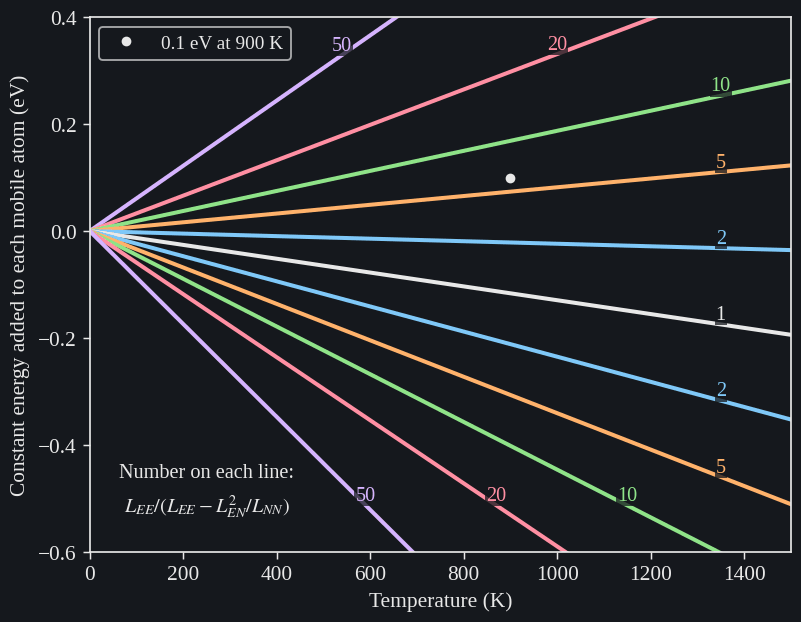

**Prediction: let the atoms move in three dimensions instead of one, and the white line will steepen from $-\tfrac32k_BT$ to $-\tfrac52k_BT$. The fan will open wider around it, yet the upper green line will hardly move.**

The lines describe a model gas: independent atoms cross a rigid host that reverses their velocities at a fixed rate but preserves their speeds. Adding a constant energy $c$ to every atom changes no force. It does change the bare energy-transport coefficient $L_{EE}$, because drifting atoms carry the constant along. The denominator of the labelled ratio removes that contribution, using the energy-particle coupling $L_{EN}$ and the particle coefficient $L_{NN}$. It is proportional to the thermal conductivity at zero particle current and does not depend on $c$.

Two readings at the right edge, where $k_BT=0.129$ eV, fix the whole fan. The white line marks where the added constant cancels the mean energy carried per atom, so its depth there gives that mean: $\tfrac32k_BT$. The blue lines lie equally far above and below it. Half their separation is about 0.16 eV, or $1.24\,k_BT$, whose square is close to $\tfrac32(k_BT)^2$. This is the variance of the carried energy. With mean $m$ and variance $s^2$, the number on a line is

$$
R=1+\frac{(c+m)^2}{s^2}.
$$

Now add the two missing directions, keeping the reversal rate independent of speed. Fast atoms count for more in a current, so the average is weighted by $v_x^2$, the squared velocity along the flow. Motion along $x$ therefore supplies $\tfrac32$ to both the mean and the variance, in units of $k_BT$ and $(k_BT)^2$. Each sideways direction carries no such weight and adds only $\tfrac12$ to both. The totals are $\tfrac52$ and $\tfrac52$, and the lines become

$$
c=k_BT\left[-\tfrac52\pm\sqrt{\tfrac52(R-1)}\right].
$$

They remain straight and still meet at the origin. At 1500 K the white line should reach $-0.32$ eV. All the lines below it steepen too, but the upper branches divide:

- The upper blue and orange lines turn downward, because the shift of the centre outweighs the wider spread.
- The upper green line ends at 0.29 eV, almost where it ends now.
- The upper pink and purple lines turn upward. Pink should leave the top of the frame near 1060 K; compare its present exit.

The white dot stays put, since its energy and temperature are unchanged. Estimate its present ratio from the two lines that enclose it. In three dimensions the formula gives 6.7, a rise of only about 9 percent, although the mean carried energy has grown by two thirds.

The same count works for atoms confined to a plane: one sideways direction makes both $m/k_BT$ and $s^2/(k_BT)^2$ equal to 2, which is enough to draw that fan as well.